# Le Chatelier's rule with unequal limit temperatures: a wrong average and its repair

## Premises

Fuel $i$ has lower flammability limit $L_i$, a mole fraction in the fuel–air mixture, and makes up a mole fraction $y_i$ of a fuel blend, with $\sum_i y_i=1$. Le Chatelier's rule estimates the blend's limit $L_\text{mix}$ as

$$L_\text{LC}=\Big(\sum_i y_i/L_i\Big)^{-1}.$$

All mixtures start at the same temperature and burn completely and adiabatically at the same constant pressure. The fuels are dilute: we give the products one constant heat capacity $c$ per mole of initial mixture. With molar heats of combustion $q_i$, the temperature rises at the limit, $D_i$ for each fuel and $D_m$ for the blend, obey

$$L_iq_i=cD_i,\qquad L_\text{mix}\sum_i y_iq_i=cD_m.\tag{1}$$

These balances do not fix $D_m$; it is a separate input.

Consider an exhaust line carrying carbon monoxide (fuel 1) with hydrogen (fuel 2) at $y_2$ = 2 %. We assume $L_1$ = 12 %, $L_2$ = 4 %, $D_1$ = 1200 K, $D_2$ = 300 K, $D_m$ = 1100 K and $c$ = 30 J/(mol K). All results belong to this model. It has $q_1$ = 300 kJ/mol, $q_2$ = 225 kJ/mol and $L_\text{LC}$ = 11.54 %.

## The wrong attempt

Eliminating $q_i$ from (1) gives

$$\frac{D_m}{L_\text{mix}}=\sum_i\frac{y_iD_i}{L_i}.\tag{2}$$

The fuels are present in proportions $y_i$, so we pull out the mean rise $D_y=\sum_i y_iD_i$:

$$\sum_i\frac{y_iD_i}{L_i}=D_y\sum_i\frac{y_i}{L_i}.\qquad\text{(wrong)}\tag{3}$$

This yields $L_\text{wrong}=L_\text{LC}D_m/D_y$, or 10.74 %.

## The symptom

Burn that mixture on paper. Its temperature rise, $L_\text{wrong}\sum_i y_iq_i/c$, is 1068 K instead of the required 1100 K. The answer violates the energy balance from which it was derived.

## The faulty line

Line (3) replaces the mean of a product by the product of the means. For two fuels, its left side minus its right side is

$$y_1y_2\,(D_2-D_1)\left(\frac1{L_2}-\frac1{L_1}\right).\tag{4}$$

With both fuels present, this vanishes only if their rises or their limits are equal. Here neither pair is equal.

## The mended derivation

Multiply (2) by $L_\text{LC}$. The coefficients of $D_i$ become weights that sum to one:

$$w_i=\frac{y_i/L_i}{\sum_j y_j/L_j},\qquad D_w=\sum_i w_iD_i.$$

Then $D_mL_\text{LC}/L_\text{mix}=D_w$, and the error factor of the rule is

$$\boxed{\frac{L_\text{mix}}{L_\text{LC}}=\frac{D_m}{D_w}=D_m\,\frac{\sum_i y_i/L_i}{\sum_i y_iD_i/L_i}}$$

Under the premises, the rule holds if and only if $D_m$ equals the mean of the $D_i$ weighted by $y_i/L_i$. Hydrogen is 2 % of the model fuel but carries 5.8 % of the weight.

## The size of the error

| Quantity | Wrong | Mended |
|---|---|---|
| Mean rise (K) | 1182 | 1148 |
| Error factor | 0.931 | 0.958 |
| Blend limit (%) | 10.74 | 11.06 |
| Rise recomputed from (1) (K) | 1068 | 1100 |

The slip's relative error is independent of $D_m$:

$$\varepsilon=\frac{L_\text{wrong}}{L_\text{mix}}-1=\frac{D_w}{D_y}-1.$$

By (4), to first order in the hydrogen fraction,

$$\varepsilon\simeq y_2\left(\frac{L_1}{L_2}-1\right)\left(\frac{D_2}{D_1}-1\right).$$

The coefficient of $y_2$ is −1.5, and the unexpanded formula gives $\varepsilon$ = −2.9 %: the slip puts the limit too low. For the assumed $D_m$, Le Chatelier's rule puts it too high, on the unsafe side, by 4.4 %, whereas the wrong attempt claims 7.5 %.

The slip's error peaks near equal proportions of the two fuels, where it reaches about 30 %, and falls toward zero for either pure fuel, as (4) requires. The plot shows $-\varepsilon$ against $y_2$ on logarithmic axes, with $L_1$ = 12 %, $L_2$ = 4 %, $D_1$ = 1200 K and $D_2$ = 300 K held fixed. The first-order line lies close to the unexpanded result at the exhaust line's $y_2$ = 2 %, but increasingly overstates the error as the blend gets richer in hydrogen.

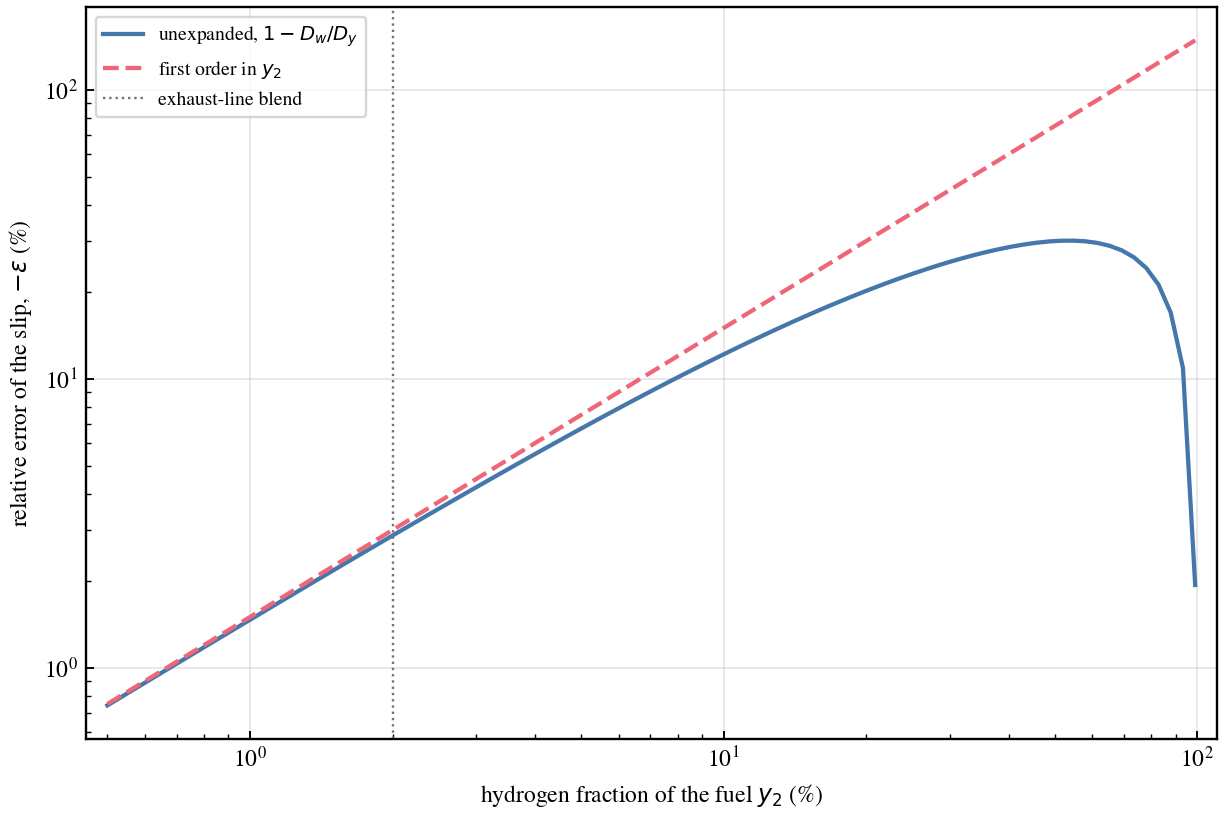

